\section{Test-particle data for O$_2$ in rinse water: from averages back to parameters}

A model of rinse water for silicon wafers consists of $M=$ 1000 rigid water molecules in a periodic box at 298 K and 1 bar. Dissolved O$_2$ is a single-site molecule of mass $m=$ 32 amu without rotational or internal motion. Three simulations of this model have produced the readings below. From them we infer how readily the water accepts an O$_2$ molecule, how this depends on the volume, and which O$_2$ pressure acts on the water. All readings were made for this exercise and rounded as simulation output is.

\subsection{The readings}

A test particle is an O$_2$ molecule placed at a uniformly random position in a stored configuration. Its interaction energy with everything in the box is $\psi$, and the configuration is left unchanged. We write $\beta=1/kT$.

\textbf{Run A, constant pressure, no O$_2$ present.} From 4000 independent volumes the mean is $\bar V=$ 30.02 nm$^3$ and the standard deviation is $\sigma=$ 0.236 nm$^3$. Insertion factors were averaged in narrow volume bins, and each average is taken as the value at the bin centre:

\begin{center}
\begin{tabular}{ccc}
$V_i$ (nm$^3$) & $b_i=\langle e^{-\beta\psi}\rangle_{V_i}$ & standard error $\delta_i$\\
\hline
29.50 & 0.0203 & 0.0010\\
29.75 & 0.0241 & 0.0005\\
30.00 & 0.0316 & 0.0005\\
30.25 & 0.0385 & 0.0008\\
30.50 & 0.0489 & 0.0020
\end{tabular}
\end{center}

\textbf{Run B, constant energy, no O$_2$ present.} The volume is $V_r=$ 30.00 nm$^3$. The mean of the instantaneous temperature $\mathcal T$ is 298.0 $\pm$ 0.2 K. The average $J=\langle \mathcal T^{3/2}e^{-\psi/k\mathcal T}\rangle$ is 158 $\pm$ 3 K$^{3/2}$. The two averages come from disjoint, independent segments of the run.

\textbf{Run C, open to O$_2$.} The volume is again $V_r$, the water content is fixed, and O$_2$ exchanges with an ideal-gas reservoir of unknown pressure $p$. In 400000 independent configurations a total of $C=$ 1934 O$_2$ molecules was counted.

The quoted errors are standard errors and include the rounding. Errors of different readings are taken as independent.

\textbf{Task.} Describe the insertion factor near $V_r$ by
\begin{equation}
\ln b(V)=a+g\,\frac{V-V_r}{V_r}.
\label{eq:model}
\end{equation}
Find $a$, $g$ and $p$. Then find the excess chemical potential at constant pressure and the volume that one O$_2$ molecule adds to the box. Give a standard error for each.

\subsection{What each ensemble averages}

\subsubsection{Constant volume and constant pressure}

Let $Q_N(V)$ be the canonical partition function with $N$ molecules of O$_2$ and the fixed amount of water, and let $\Lambda=h/\sqrt{2\pi mkT}$. One more O$_2$ contributes $1/\Lambda^3$ from its momenta, changes $1/N!$ to $1/(N+1)!$, and adds a position integral, which is $V$ times a uniform average. Hence
\begin{equation}
\frac{Q_{N+1}}{Q_N}=\frac{V}{(N+1)\Lambda^3}\,\langle e^{-\beta\psi}\rangle_{N,V,T}.
\label{eq:Q}
\end{equation}
At constant pressure the partition function $\Delta_N$ is proportional to $\int e^{-\beta PV}Q_N(V)\,dV$. Inserting \eqref{eq:Q} under the integral keeps the factor $V$ inside the average:
\begin{equation}
\mu=-kT\ln\frac{\Delta_{N+1}}{\Delta_N}
=-kT\ln\frac{\langle V e^{-\beta\psi}\rangle_{NPT}}{(N+1)\Lambda^3}.
\label{eq:npt}
\end{equation}
We define the excess relative to an ideal gas of density $(N+1)/\langle V\rangle$ at the same temperature, whose chemical potential is $kT\ln[(N+1)\Lambda^3/\langle V\rangle]$. Then
\begin{equation}
\mu_{\rm ex}=-kT\ln\frac{\langle V e^{-\beta\psi}\rangle_{NPT}}{\langle V\rangle_{NPT}}.
\label{eq:nptex}
\end{equation}
A pure ideal gas checks the factor $N+1$. Its volume distribution is proportional to $V^Ne^{-\beta PV}$, so $\langle V\rangle=(N+1)kT/P$, and \eqref{eq:npt} gives $\mu=kT\ln(\beta P\Lambda^3)$.

\subsubsection{Constant energy}

Let the box have $F$ quadratic momenta before insertion, with no constraint on total momentum. For potential energy $U$ the kinetic energy is $K=E-U=\tfrac12Fk\mathcal T$, which defines $\mathcal T$. The momentum integral gives a configuration the weight $K^{F/2-1}/\Gamma(F/2)$, up to factors that do not depend on $K$. Three further momenta, convolved with the first $F$, change this to $(2\pi m/h^2)^{3/2}(K-\psi)^{(F+1)/2}/\Gamma(\tfrac{F+3}{2})$. The ratio of the densities of states is therefore
\begin{equation}
\frac{\Omega_{N+1}}{\Omega_N}=\frac{V}{N+1}\left(\frac{2\pi m}{h^2}\right)^{3/2}
\frac{\Gamma(F/2)}{\Gamma(\frac{F+3}{2})}
\left\langle K^{3/2}\Bigl(1-\frac{\psi}{K}\Bigr)^{(F+1)/2}\right\rangle ,
\label{eq:omega}
\end{equation}
where insertions with $\psi>K$ count as zero. For $F\to\infty$ at fixed $\mathcal T$ and $\psi$, the Gamma functions turn $K^{3/2}$ into $(k\mathcal T)^{3/2}$, and the bracket tends to $e^{-\psi/k\mathcal T}$.

The entropy change at fixed $E$ and $V$ is $k\ln(\Omega_{N+1}/\Omega_N)$ and equals $-\mu/T$, with $T=\langle\mathcal T\rangle$ to leading order in $1/F$. Subtracting the ideal-gas part at density $(N+1)/V$ and temperature $\langle\mathcal T\rangle$ leaves
\begin{equation}
\mu_{\rm ex}=-k\langle\mathcal T\rangle
\ln\frac{\langle\mathcal T^{3/2}e^{-\psi/k\mathcal T}\rangle_{NVE}}{\langle\mathcal T\rangle^{3/2}} .
\label{eq:nve}
\end{equation}
The exponent $3/2$ belongs to the three momenta of a single-site molecule. In run B each rigid water has six momenta, so $F=6M$. The Gamma-function factor, multiplied by $(F/2)^{3/2}$, then differs from 1 by 1.25 × 10⁻⁴, less than a hundredth of the relative error of $J$.

\subsubsection{Open to O$_2$}

With $\Xi=\sum_N e^{\beta\mu N}Q_N$, multiply \eqref{eq:Q} by $(N+1)e^{\beta\mu(N+1)}Q_N$ and sum over $N$. One side becomes $\sum_N(N+1)e^{\beta\mu(N+1)}Q_{N+1}=\Xi\langle N\rangle$. Division by $\Xi$ gives
\begin{equation}
\langle N\rangle=\frac{e^{\beta\mu}V}{\Lambda^3}\,\langle e^{-\beta\psi}\rangle_{\mu VT}.
\label{eq:grand}
\end{equation}
The ideal-gas reservoir has $e^{\beta\mu}/\Lambda^3=\beta p$. We take the insertion factor in run C to be independent of the number of O$_2$ molecules already present. Then \eqref{eq:Q} makes $Q_N$ proportional to $(Vb/\Lambda^3)^N/N!$, so $N$ is Poisson distributed with mean
\begin{equation}
\langle N\rangle=\beta pV_r\,e^{a}.
\label{eq:poisson}
\end{equation}

\subsection{Inferring $a$ and $g$}

At a given volume, run A samples configurations with canonical weight. Its bins therefore supply $b(V_i)$ in \eqref{eq:model}, without the factor $V$ of \eqref{eq:npt}. Set $x_i=(V_i-V_r)/V_r$ and $y_i=\ln b_i$. To first order the standard error of $y_i$ is $\delta_i/b_i$, so its weight is $w_i=(b_i/\delta_i)^2$.

Run B gives a sixth point at $x_6=0$. To leading order in $1/F$, \eqref{eq:nve} yields
\begin{equation}
y_6=\ln J-\tfrac32\ln\langle\mathcal T\rangle,\qquad
\frac1{w_6}=\left(\frac{\delta J}{J}\right)^2+\frac94\left(\frac{\delta T}{\langle\mathcal T\rangle}\right)^2 .
\label{eq:sixth}
\end{equation}
The two terms add because the segments are independent. The insertion factor is treated as constant over the temperature error $\delta T$. The value is $y_6=$ -3.483 with standard error 0.019.

Minimising $\chi^2=\sum_iw_i(y_i-a-gx_i)^2$ gives two linear equations. With $S_k=\sum_iw_ix_i^k$, $Y_k=\sum_iw_ix_i^ky_i$ and $D=S_0S_2-S_1^2$, their solution is
\begin{equation}
a=\frac{S_2Y_0-S_1Y_1}{D},\qquad g=\frac{S_0Y_1-S_1Y_0}{D}.
\label{eq:fit}
\end{equation}
The errors follow because both results are linear in the data:
\begin{equation}
\frac{\partial a}{\partial y_i}=\frac{w_i(S_2-S_1x_i)}{D},\qquad
\frac{\partial g}{\partial y_i}=\frac{w_i(S_0x_i-S_1)}{D}.
\end{equation}
Each $y_i$ has variance $1/w_i$. Summing squares and products of these derivatives, divided by $w_i$, gives
\begin{equation}
{\rm var}(a)=\frac{S_2}{D},\qquad {\rm var}(g)=\frac{S_0}{D},\qquad {\rm cov}(a,g)=-\frac{S_1}{D}.
\label{eq:cov}
\end{equation}
The readings give $a=$ -3.475 $\pm$ 0.009 and $g=$ 27.4 $\pm$ 1.3. At $V_r$ the insertion factor is thus $e^a=$ 0.0310.

The readings of both runs lie close to a single rising straight line, with the run B point just below the run A point at the same volume. Plotted are the six values $y_i$ against volume, together with the fitted line \eqref{eq:model} for $V_r=$ 30.00 nm$^3$, all at 298 K.

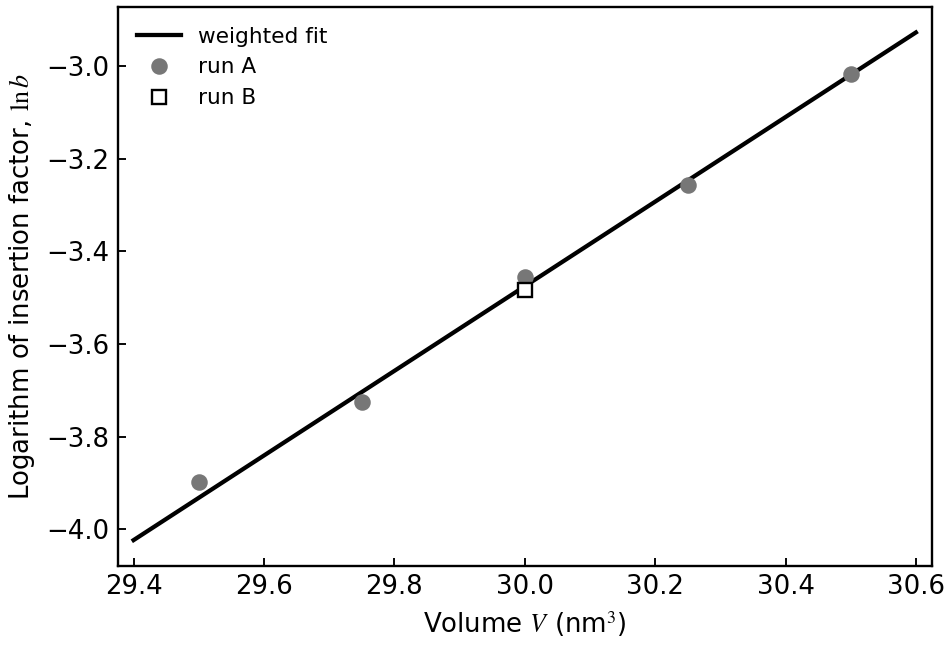

Two checks belong to the fit. First, six points and two parameters leave four degrees of freedom. For Gaussian errors $\chi^2$ then has mean 4 and standard deviation $\sqrt8$. The value found is 3.7, within one standard deviation of the mean, so the readings give no reason to reject the line or to separate run B from run A. Second, the logarithm of a noisy average is biased by $-\tfrac12(\delta_i/b_i)^2$ to second order. This is largest in magnitude for the first bin, where it is −0.0012 against a standard error of 0.049.

\subsection{Excess chemical potential at constant pressure}

Equation \eqref{eq:nptex} needs $\langle Vb(V)\rangle$ over the volumes of run A. We take their distribution as Gaussian and integrate over the whole real line. Multiplication by $e^{gV/V_r}$ and completion of the square leave the width $\sigma$ unchanged and move the centre to
\begin{equation}
V_t=\bar V+\frac{g\sigma^2}{V_r}.
\end{equation}
Therefore
\begin{equation}
L\equiv\ln\frac{\langle Ve^{-\beta\psi}\rangle}{\bar V}
=a+g\,\frac{\bar V-V_r}{V_r}+\frac{g^2\sigma^2}{2V_r^2}+\ln\frac{V_t}{\bar V},
\qquad \mu_{\rm ex}=-kTL .
\label{eq:L}
\end{equation}
The last term comes from the factor $V$ in the average and equals 0.0017. The term before it comes from volume fluctuations and equals 0.023. Together they separate the constant-pressure result from a constant-volume one at $\bar V$. The fluctuation formula $\sigma^2=kT\kappa_T\bar V$, with $\kappa_T$ the isothermal compressibility, shows how they scale. With $V_r$ scaled along with $\bar V$, and at fixed $g$ and $\kappa_T$, both fall as $1/\bar V$ to leading order.

Four inferred or measured quantities carry errors into $L$. The derivatives are $\partial L/\partial a=1$ and
\begin{align}
L_g&=\frac{\bar V-V_r}{V_r}+\frac{g\sigma^2}{V_r^2}+\frac{\sigma^2}{V_rV_t},\\
L_V&=\frac{g}{V_r}+\frac1{V_t}-\frac1{\bar V},\qquad
L_{\sigma^2}=\frac{g^2}{2V_r^2}+\frac{g}{V_rV_t}.
\end{align}
For $n$ independent Gaussian volumes, $\bar V$ has variance $\sigma^2/n$, the estimate of $\sigma^2$ has variance $2\sigma^4/n$ to leading order in $1/n$, and the two are independent. Hence
\begin{equation}
{\rm var}(L)=\frac{S_2-2L_gS_1+L_g^2S_0}{D}+L_V^2\frac{\sigma^2}{n}+L_{\sigma^2}^2\frac{2\sigma^4}{n}.
\label{eq:varL}
\end{equation}
The result is $\mu_{\rm ex}=$ 88.1 $\pm$ 0.3 meV per molecule. The fit supplies 88 per cent of the variance, and the mean volume supplies 12 per cent. The second share enters through $g/V_r$: an error in the volume is an error in the density at which the molecule is inserted.

\subsection{Volume added by one O$_2$ molecule}

Differentiating $\mu=-kT\ln(\Delta_1/\Delta_0)$ with respect to $P$ gives $v=\langle V\rangle_1-\langle V\rangle_0$, the difference in mean volume with and without one O$_2$. By \eqref{eq:Q}, the volume distribution with one O$_2$ is that of run A multiplied by $Vb(V)$ and normalised. The shifted Gaussian then yields
\begin{equation}
v=\frac{\langle V^2b\rangle}{\langle Vb\rangle}-\bar V
=\frac{V_t^2+\sigma^2}{V_t}-\bar V
=\frac{g\sigma^2}{V_r}+\frac{\sigma^2}{V_t}.
\label{eq:v}
\end{equation}
The slope of the insertion factor thus determines a volume without a second simulation that contains O$_2$. The derivatives
\begin{equation}
v_g=\frac{\sigma^2}{V_r}\left(1-\frac{\sigma^2}{V_t^2}\right),\quad
v_{\sigma^2}=\frac{g}{V_r}+\frac{\bar V}{V_t^2},\quad
v_V=-\frac{\sigma^2}{V_t^2}
\end{equation}
give
\begin{equation}
{\rm var}(v)=v_g^2\frac{S_0}{D}+v_{\sigma^2}^2\frac{2\sigma^4}{n}+v_V^2\frac{\sigma^2}{n}.
\end{equation}
We obtain $v=$ 0.0527 $\pm$ 0.0027 nm$^3$. The slope $g$ contributes more variance than the two volume statistics together. Its variance is $S_0/D$, which becomes $1/S_2$ when $S_1=0$, so bins far from $V_r$ reduce it most for a given weight.

\subsection{Pressure of the O$_2$ reservoir}

Run C estimates $\langle N\rangle$ by $C/n_C$, where $n_C$ is the number of configurations. Solving \eqref{eq:poisson} for the pressure gives
\begin{equation}
p=\frac{C}{n_C}\,\frac{kT}{V_r}\,e^{-a}.
\end{equation}
A Poisson variable has variance equal to its mean, and so does a sum of independent ones. The variance of the total count is therefore estimated by $C$, and its relative variance by $1/C$. Since $C$ and $a$ come from independent runs,
\begin{equation}
\left(\frac{\delta p}{p}\right)^2=\frac1C+\frac{S_2}{D}.
\label{eq:perr}
\end{equation}
The inferred pressure is 0.214 $\pm$ 0.005 bar. Counting contributes more to its variance than the fit does. The corresponding chemical potential, from \eqref{eq:grand}, is
\begin{equation}
\mu=kT\ln\frac{C\,\Lambda^3}{n_CV_re^{a}},\qquad \delta\mu=kT\,\frac{\delta p}{p},
\end{equation}
which gives -445.0 $\pm$ 0.6 meV. Its zero is that of a single-site molecule at rest in the gas.

\subsection{Inferred values}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
\hline
$a$ & -3.475 & 0.009\\
$g$ & 27.4 & 1.3\\
$\mu_{\rm ex}$ at constant pressure (meV) & 88.1 & 0.3\\
$v$ (nm$^3$) & 0.0527 & 0.0027\\
$p$ (bar) & 0.214 & 0.005
\end{tabular}
\end{center}

These errors are not independent: an upward error in $a$ lowers both $\mu_{\rm ex}$ and $p$.